# The largest number of cells on a DRAM bitline

## Problem

A bitline carries $N$ cells, each made of an access transistor and a storage capacitor $C_s$. Each cell adds a capacitance $c$ to the bitline, and the sense amplifier at one end adds a fixed capacitance $C_A$. The line is precharged to half the supply voltage $V_{DD}$, one cell is connected to it, and the amplifier requires a signal of magnitude $V_{\min}$ or more.

- **(a)** Find the largest permitted $N$ from conservation of charge.
- **(b)** Find it again from the transient of the bitline as a resistor–capacitor network, without assuming a final state. Decide whether sensing at an earlier instant admits more cells, and bound the waiting time.
- **(c)** Evaluate the result for a model bitline with a solid spacer and with an air-gap spacer.
- **(d)** State what each route assumes.

## Premises and notation

Potentials are measured from ground, and $V_h=V_{DD}/2$.

1. **Precharge.** The bitline and the reference line of the amplifier start at $V_h$. The bitline is then left floating, and the reference line stays at $V_h$. While the signal develops, the amplifier is idle and acts as the capacitance $C_A$.
2. **Full stored levels.** The storage node starts at $V_{DD}$ for a one and at zero for a zero. Its initial potential is therefore $V_h+\sigma V_h$, with $\sigma=+1$ for a one and $\sigma=-1$ for a zero.
3. **Capacitances.** $C_s$, $c$ and $C_A$ are positive and independent of voltage and of $N$. The far electrode of each stays at a constant potential. The capacitance $c$ comprises everything that one cell pitch adds to the line, and it is counted for all $N$ cells, the selected one included.
4. **Access.** One access transistor turns on. For both stored levels it conducts as long as there is a voltage between its two terminals. Its gate and channel inject no charge, and no charge leaks from the line or the cell.
5. **Criterion.** The signal $\Delta V$ is the settled potential of the amplifier input minus that of the reference line. A read is accepted if $|\Delta V|\ge V_{\min}>0$ for both values of $\sigma$.

The total capacitance of the bitline, without the selected storage capacitor, is

$$C_B=Nc+C_A. \tag{1}$$

## (a) First derivation: conservation of charge

The method compares two equilibrium states, one before and one after the transistor turns on.

**Step 1. The isolated set of conductors.** Take the selected storage node, the bitline and the amplifier input together. By premises 1 and 4, no current enters or leaves this set. The current through the access transistor moves charge within it, so its total charge is constant.

**Step 2. The initial charge.** Let the cell plate, which is the far electrode of $C_s$, be at $V_{\mathrm{pl}}$. Let the bitline and amplifier input face conductors at potentials $V_j$ through capacitances $C_j$, with $\sum_j C_j=C_B$. The charge on the set before the read is

$$Q_i=C_s\,(V_h+\sigma V_h-V_{\mathrm{pl}})+\sum_j C_j\,(V_h-V_j).$$

**Step 3. The final charge.** In the final equilibrium no current flows. By premise 4 there is then no voltage across the transistor, and there is none along the conducting line. The whole set has one potential $V_f$, and

$$Q_f=C_s\,(V_f-V_{\mathrm{pl}})+\sum_j C_j\,(V_f-V_j).$$

**Step 4. The signal.** Set $Q_f-Q_i=0$. The potentials $V_{\mathrm{pl}}$ and $V_j$ are the same in both states and cancel:

$$C_s\,(V_f-V_h-\sigma V_h)+C_B\,(V_f-V_h)=0.$$

The reference line is still at $V_h$, so $\Delta V=V_f-V_h$, and the balance becomes

$$(C_s+C_B)\,\Delta V=\sigma C_sV_h. \tag{2}$$

With (1),

$$\Delta V=\sigma\,\frac{V_{DD}}{2}\,\frac{C_s}{C_s+Nc+C_A}. \tag{3}$$

A one raises the line and a zero lowers it by the same amount. One inequality therefore covers both stored values.

**Step 5. The capacitance budget.** Insert (3) in the criterion of premise 5 and multiply by the positive quantity $(C_s+C_B)/V_{\min}$:

$$C_s\,\frac{V_{DD}}{2V_{\min}}\ge C_s+C_B.$$

Subtracting $C_s$ gives the largest capacitance that the cell can drive,

$$C_B\le C_{\max}=C_s\left(\frac{V_{DD}}{2V_{\min}}-1\right). \tag{4}$$

The term $-1$ accounts for the charge that stays in the cell. At the limit, the initial excess charge of magnitude $C_sV_h$ is divided into $C_{\max}V_{\min}$ on the line and $C_sV_{\min}$ on the storage capacitor.

**Step 6. The number of cells.** The amplifier takes $C_A$ out of the budget, and each cell takes $c$ of the remainder. Equations (1) and (4) give

$$\boxed{\,N\le N^*=\frac{C_s}{c}\left(\frac{V_{DD}}{2V_{\min}}-1\right)-\frac{C_A}{c}\,} \tag{5}$$

Each step from the criterion to (5) is reversible, so (5) is both necessary and sufficient. Since $N$ is a whole number, the largest permitted value is

$$N_{\max}=\lfloor N^*\rfloor ,$$

provided that $N^*\ge1$. If $C_{\max}<C_A+c$, a line with a single cell already fails. This includes every case with $V_{\min}\ge V_{DD}/2$, for which $C_{\max}\le0$.

## (b) Second derivation: the transient of the ladder network

The method solves the equations of motion of the node potentials. It uses neither the balance (2) nor a common final potential.

**Step 1. The network.** Number the nodes $n=0,1,\dots,N$. Node 0 is the amplifier input and has capacitance $C_A$. Each of the nodes $1,\dots,N$ has capacitance $c$, and neighbouring nodes are joined by a resistance $r>0$. The selected cell is at node $N$, the far end. From $t=0$ on, its transistor is a constant resistance $R_a>0$.

Let $u_n(t)$ be the potential of node $n$ minus $V_h$, and let $w(t)$ be the potential of the storage node minus $V_h$. Premises 1 and 2 give

$$u_n(0)=0,\qquad w(0)=\sigma V_h .$$

For $n<N$, let $i_n$ be the current from node $n+1$ to node $n$. Let $i_N$ be the current from the storage node to node $N$. Kirchhoff's current law at each node gives

$$C_A\dot u_0=i_0,\qquad c\,\dot u_n=i_n-i_{n-1}\quad(1\le n\le N),\qquad C_s\dot w=-i_N, \tag{6}$$

and Ohm's law gives

$$u_{n+1}-u_n=r\,i_n\quad(0\le n<N),\qquad w-u_N=R_a\,i_N. \tag{7}$$

**Step 2. The Laplace transform.** Write $U_n(s)=\int_0^\infty u_n(t)\,e^{-st}\,dt$, and define $I_n$ and $W$ in the same way. The line starts with zero deviation, so its equations become

$$I_0=sC_AU_0,\qquad I_n=I_{n-1}+scU_n,\qquad U_{n+1}=U_n+rI_n .$$

The initial value of the cell enters through

$$sW+\frac{I_N}{C_s}=\sigma V_h,\qquad W=U_N+R_aI_N. \tag{8}$$

Starting at node 0, each voltage and current follows from the preceding ones and is proportional to $U_0$. Put $U_n=p_nU_0$ and $I_n=s\,g_nU_0$. Then

$$p_0=1,\qquad g_0=C_A,\qquad p_n=p_{n-1}+sr\,g_{n-1},\qquad g_n=g_{n-1}+c\,p_n. \tag{9}$$

By induction, $p_n$ and $g_n$ are polynomials in $s$ of degree $n$ with positive coefficients. Substitution in (8) gives the transform of the voltage at the amplifier:

$$U_0(s)=\frac{\sigma V_h}{s\,D(s)},\qquad D(s)=p_N+(1+sR_aC_s)\,\frac{g_N}{C_s}. \tag{10}$$

The polynomial $D$ has degree $N+1$ and positive coefficients.

**Step 3. Solution of the recurrence.** Let (9) define $p_n$ and $g_n$ for every $n\ge0$. Eliminating $g_n$ gives

$$p_{n+1}-2p_n+p_{n-1}=src\,p_n,\qquad p_0=1,\qquad p_1=1+srC_A .$$

For $s>0$ define $\theta>0$ by $src=4\sinh^2(\theta/2)$, which is the same as $2\cosh\theta=2+src$. The recurrence then has the solutions $\cosh n\theta$ and $\sinh n\theta$. The condition $p_0=1$ fixes the coefficient of the first. The condition on $p_1$ requires the coefficient $B$ of the second to satisfy $B\sinh\theta=sr\,(C_A-c/2)$. Hence

$$p_n=\cosh n\theta+\left(\frac{2C_A}{c}-1\right)\tanh\frac{\theta}{2}\,\sinh n\theta .$$

From $g_n=(p_{n+1}-p_n)/(sr)$ and the formulas for differences of hyperbolic functions,

$$g_n=\frac{c\,\sinh\left[(n+\tfrac12)\theta\right]}{2\sinh(\theta/2)}+\left(C_A-\frac c2\right)\frac{\cosh\left[(n+\tfrac12)\theta\right]}{\cosh(\theta/2)} .$$

As $s\to0$, so does $\theta$. In this limit $p_n\to1$ and $g_n\to(n+\tfrac12)c+C_A-\tfrac12c=nc+C_A$. Equation (10) then gives

$$D(0)=1+\frac{Nc+C_A}{C_s}. \tag{11}$$

Both resistances have dropped out of $D(0)$.

**Step 4. The transient settles.** The final-value theorem applies if every pole of $sU_0(s)$ has a negative real part, so the zeros of $D$ must be located. Let $s_0$ be a zero, possibly complex. Form the amplitudes $U_n=p_n(s_0)$, $I_n=s_0g_n(s_0)$ and $W=U_N+R_aI_N$. Because $D(s_0)=0$, they satisfy $s_0C_sW=-I_N$. Multiplied by $e^{s_0t}$, they therefore solve (6) and (7).

Multiply each node equation by the complex conjugate of the voltage amplitude of that node, and add all the equations. Each current appears twice, once at each end of its resistor, and (7) turns the voltage difference into a current. The sum is

$$s_0\left(C_A|U_0|^2+c\sum_{n=1}^{N}|U_n|^2+C_s|W|^2\right)=-r\sum_{n=0}^{N-1}|I_n|^2-R_a|I_N|^2 .$$

The bracket is positive because $U_0=1$, and the right side is real and not positive. Thus $s_0$ is real and not positive. Equation (11) excludes $s_0=0$. All $N+1$ zeros are therefore negative. Writing them as $-1/\tau_k$ with $\tau_k>0$,

$$D(s)=D(0)\prod_{k=1}^{N+1}(1+s\tau_k). \tag{12}$$

The final-value theorem now gives

$$\Delta V=\lim_{s\to0}sU_0(s)=\frac{\sigma V_h}{D(0)}. \tag{13}$$

**Step 5. The number of cells.** By (13), the criterion $|\Delta V|\ge V_{\min}$ is equivalent to $D(0)\le V_h/V_{\min}$. With (11) this reads

$$1+\frac{Nc+C_A}{C_s}\le\frac{V_{DD}}{2V_{\min}} .$$

Solving for $N$,

$$\boxed{\,N\le\frac{C_s}{c}\left(\frac{V_{DD}}{2V_{\min}}-1\right)-\frac{C_A}{c}\,}$$

which is the bound $N^*$ of (5). The largest whole number that satisfies it is again $\lfloor N^*\rfloor$.

**Step 6. Earlier sensing admits no more cells.** Equations (10), (12) and (13) combine to

$$U_0(s)=\frac{\Delta V}{s}\prod_{k=1}^{N+1}\frac{1}{1+s\tau_k}.$$

Each factor of the product is the transform of $e^{-t/\tau_k}/\tau_k$, a positive function with unit integral. By the convolution theorem, the product is the transform of their convolution $f(t)$, which is positive for $t>0$ and also has unit integral. Division by $s$ corresponds to integration in time, so

$$u_0(t)=\Delta V\int_0^t f(t')\,dt' . \tag{14}$$

The magnitude $|u_0|$ rises monotonically towards $|\Delta V|$ and has no overshoot. A line with $N>N^*$ therefore stays below $V_{\min}$ at every instant. A line with $N<N^*$ reaches $V_{\min}$ after a finite time, and a line with $N=N^*$ approaches it as $t\to\infty$.

**Step 7. The waiting time.** Define $\tau=\sum_k\tau_k$. The logarithmic derivative of (12) gives $\tau=D'(0)/D(0)$, where a prime on $D$, $p_n$ or $g_n$ means a derivative with respect to $s$. Differentiating (9) at $s=0$ and summing,

$$p_n'(0)=r\sum_{j=0}^{n-1}(C_A+jc)=r\left[nC_A+\frac{n(n-1)}{2}\,c\right],$$

$$g_N'(0)=c\sum_{n=1}^{N}p_n'(0)=rc\left[\frac{N(N+1)}{2}\,C_A+\frac{N(N^2-1)}{6}\,c\right].$$

Equation (10) then yields

$$\tau=\frac{R_aC_sC_B+C_s\,p_N'(0)+g_N'(0)}{C_s+C_B}. \tag{15}$$

By (14), the fraction of the signal still missing at time $t$ is $\delta(t)=\int_t^\infty f(t')\,dt'$. Choose $\lambda$ with $0\le\lambda<1/\tau$. Since $e^{\lambda(t'-t)}\ge1$ for $t'\ge t$,

$$\delta(t)\le e^{-\lambda t}\int_0^\infty e^{\lambda t'}f(t')\,dt'=e^{-\lambda t}\prod_k\frac{1}{1-\lambda\tau_k}\le\frac{e^{-\lambda t}}{1-\lambda\tau}.$$

The last step uses $(1-a)(1-b)\ge1-a-b$ for $a,b\ge0$ repeatedly. For $t\ge\tau$ the choice $\lambda=1/\tau-1/t$ is permitted, and it gives

$$\delta(t)\le\frac{t}{\tau}\,e^{1-t/\tau}. \tag{16}$$

The right side falls monotonically from 1 to 0 for $t\ge\tau$. For $N<N^*$, a sufficient waiting time is the time at which it equals $1-V_{\min}/|\Delta V|$.

## (c) A bitline with an air-gap spacer

**The model.** The operating conditions are $V_{DD}$ = 1.1 V and $V_{\min}$ = 100 mV. All capacitances, dimensions, permittivities and resistances below are assumed parameters of a model line, and the results are those of the model. The assumed storage capacitance is $C_s$ = 10 fF, and the assumed amplifier capacitance is $C_A$ = 10 fF.

In each cell pitch, each of the two sidewalls of the bitline faces a contact across a spacer. The contacts are taken to be at constant potential, in keeping with premise 3. Each sidewall is treated as a parallel-plate capacitor without fringing field. Its area $A$ is the product of an assumed length of 40 nm and an assumed height of 60 nm.

The spacer has three layers. Two liners, each of assumed thickness $t_l$ = 2 nm and assumed relative permittivity $\varepsilon_l$ = 7, enclose a core of assumed thickness $t_g$ = 4 nm. The relative permittivity $\varepsilon_g$ of the core is assumed to be 4 for a solid fill and 1 for an air gap. All other contributions to $c$ are collected in an assumed $c_0$ = 0.02 fF, the same for both spacers.

A charge $q$ on one sidewall produces the same displacement field $q/A$ in all three layers. The voltages across the layers add up to $q\,(2t_l/\varepsilon_l+t_g/\varepsilon_g)/(\varepsilon_0A)$, where $\varepsilon_0$ is the vacuum permittivity. The two sidewalls are in parallel, so

$$c=c_0+c_{\mathrm{sp}},\qquad c_{\mathrm{sp}}=\frac{2\varepsilon_0A}{2t_l/\varepsilon_l+t_g/\varepsilon_g}. \tag{17}$$

**The budget.** Equation (4) gives $C_{\max}$ = 45 fF. After the amplifier has taken its share, $C_{\max}-C_A$ = 35 fF remains for the cells. Neither figure depends on the spacer. Equations (17), (5) and (3) give the following values.

| Quantity | Solid fill | Air gap |
|---|---|---|
| Spacer capacitance $c_{\mathrm{sp}}$ (fF) | 0.0270 | 0.00930 |
| Capacitance per cell $c$ (fF) | 0.04705 | 0.02930 |
| Bound $N^*$ | 743.96 | 1194.67 |
| Largest number of cells $N_{\max}$ | 743 | 1194 |
| Signal of a one with $N_{\max}$ cells (mV) | 100.082 | 100.035 |
| Signal of a one with $N_{\max}+1$ cells (mV) | 99.997 | 99.982 |

For each spacer, the signal is above $V_{\min}$ with $N_{\max}$ cells and below it with one cell more.

**The gain from the air gap.** Since $N^*=(C_{\max}-C_A)/c$, the budget cancels in the ratio:

$$\frac{N^*_{\mathrm{air}}}{N^*_{\mathrm{solid}}}=\frac{c_{\mathrm{solid}}}{c_{\mathrm{air}}}.$$

This ratio is 1.61. It is smaller than the factor 2.91 by which the spacer capacitance falls, because $c_0$ is unchanged. As $c_{\mathrm{sp}}\to0$, the bound tends to $(C_{\max}-C_A)/c_0$ = 1750, which no change of the spacer can exceed at fixed $c_0$.

Each curve of the signal (3) against $N$ falls through $V_{\min}$ = 100 mV just once, at its own bound $N^*$: 743.96 for the solid fill, 1194.67 for the air gap and 1750 in the limit $c_{\mathrm{sp}}\to0$. All three are drawn for $V_{DD}$ = 1.1 V, $C_s$ = 10 fF, $C_A$ = 10 fF and $c_0$ = 0.02 fF. They start together, because the amplifier dominates the capacitance of a short line, and a smaller $c$ only stretches the same curve along the $N$ axis.

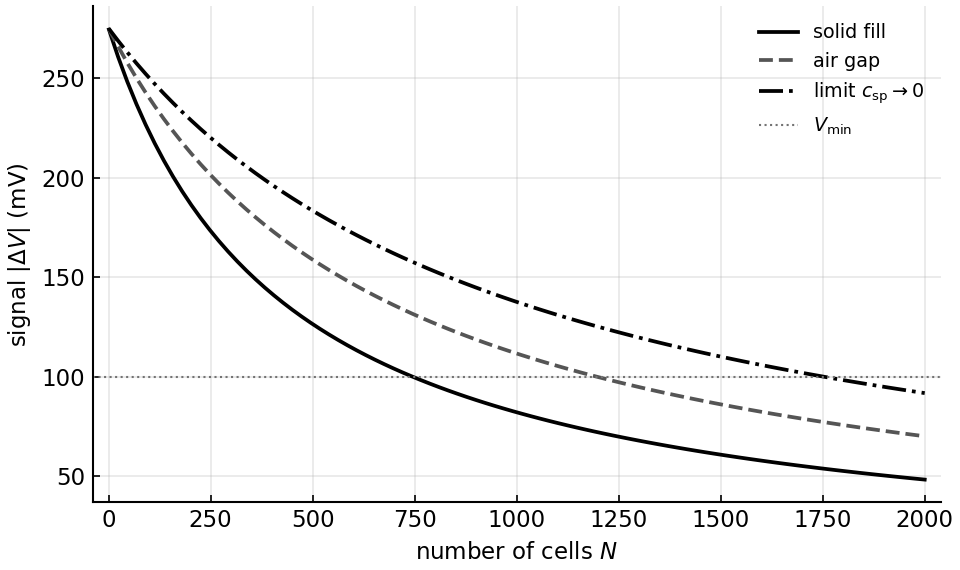

**A line of prescribed length.** For a line with $N$ = 1024 cells, (5) requires $c\le c_{\max}=(C_{\max}-C_A)/N$, that is, at most 0.03418 fF per cell. The solid spacer fails this condition and gives a signal of 80.7 mV. The air-gap spacer meets it and gives 110 mV.

For the transient of this air-gap line, assume $r$ = 10 Ω per cell and $R_a$ = 50000 Ω. Equation (15) gives $\tau$ = 0.513 ns. The fraction of the signal that may still be missing at the sensing instant is $1-V_{\min}/|\Delta V|$ = 0.0909. The right side of (16) falls to this value at $t/\tau$ = 5.01. A wait of 2.57 ns is therefore sufficient for the cell at the far end.

## (d) What each route assumes

**Both routes** use premises 1 to 5: a floating line precharged to $V_{DD}/2$ with a fixed reference, full stored levels, constant capacitances to conductors at constant potential, a transistor that conducts without injecting or losing charge, and one threshold $V_{\min}$ for both signs of the signal. Solving for $N$ in closed form also uses the fact that $C_s$, $c$, $C_A$ and $V_{\min}$ are fixed as $N$ varies.

**The first route** assumes in addition that the system reaches an equilibrium with no current. It uses no value of any resistance, no current–voltage law of the transistor beyond premise 4, and no information about how $C_B$ is distributed along the line. Its result therefore holds for a cell at any position and for a nonlinear transistor, provided that the equilibrium is reached. Since it compares two end states, it makes no statement about the signal at a finite time.

**The second route** assumes in addition a uniform ladder with constant positive resistances $r$ and $R_a$, a transistor that turns on abruptly at $t=0$, and a selected cell at the far end. Linearity with constant coefficients permits the Laplace transform, and uniformity gives the closed solution of the recurrence. Positive resistances put the poles on the negative real axis. With the cell at the far end, the numerator of (10) is a constant, and this is the property used in Step 6. Under these premises the route proves that the transient settles, that it has no overshoot, and that the missing fraction obeys (16).

**The relation between the routes.** The two starting points of the first route are consequences of the second. Adding all the equations (6) cancels every current and leaves

$$\frac{d}{dt}\left(C_Au_0+c\sum_{n=1}^{N}u_n+C_sw\right)=0,$$

which is conservation of the total charge. Also, $p_n(0)=1$ for every $n$, and $W/U_0=p_N+sR_ag_N\to1$ as $s\to0$. By the final-value theorem, every node then tends to the same potential. The common physical basis is continuity of charge, applied once to the whole set of conductors in (a) and node by node in (b).

**The role of full levels.** Replace premise 2 by an initial potential $V_h+\sigma\eta V_h$ with $0<\eta\le1$. The right side of (2) and the initial value in (8) are both multiplied by $\eta$, so both routes give

$$N^*=\frac{C_s}{c}\left(\frac{\eta V_{DD}}{2V_{\min}}-1\right)-\frac{C_A}{c}.$$

The model air-gap line with 1024 cells then meets the criterion for $\eta\ge$ 0.909.

**The role of quiet neighbours.** Relax premise 3 by letting a part $c_b$ of $c$ couple to the two adjacent bitlines together. Take a periodic array of identical lines that are read at the same time, with full levels, alternating ones and zeros, and reference lines still at $V_h$. By symmetry, each neighbour moves by $-\Delta V$ when the line moves by $\Delta V$. The voltage across the coupling capacitance changes by $2\Delta V$, so $c_b$ counts twice and (2) becomes

$$\left[C_s+N(c+c_b)+C_A\right]\Delta V=\sigma C_sV_h .$$

For this data pattern, (5) holds with $c$ replaced by $c+c_b$. The model air-gap line with 1024 cells then meets the criterion if $c_b\le c_{\max}-c$, that is, if the coupling per cell is at most 0.00488 fF.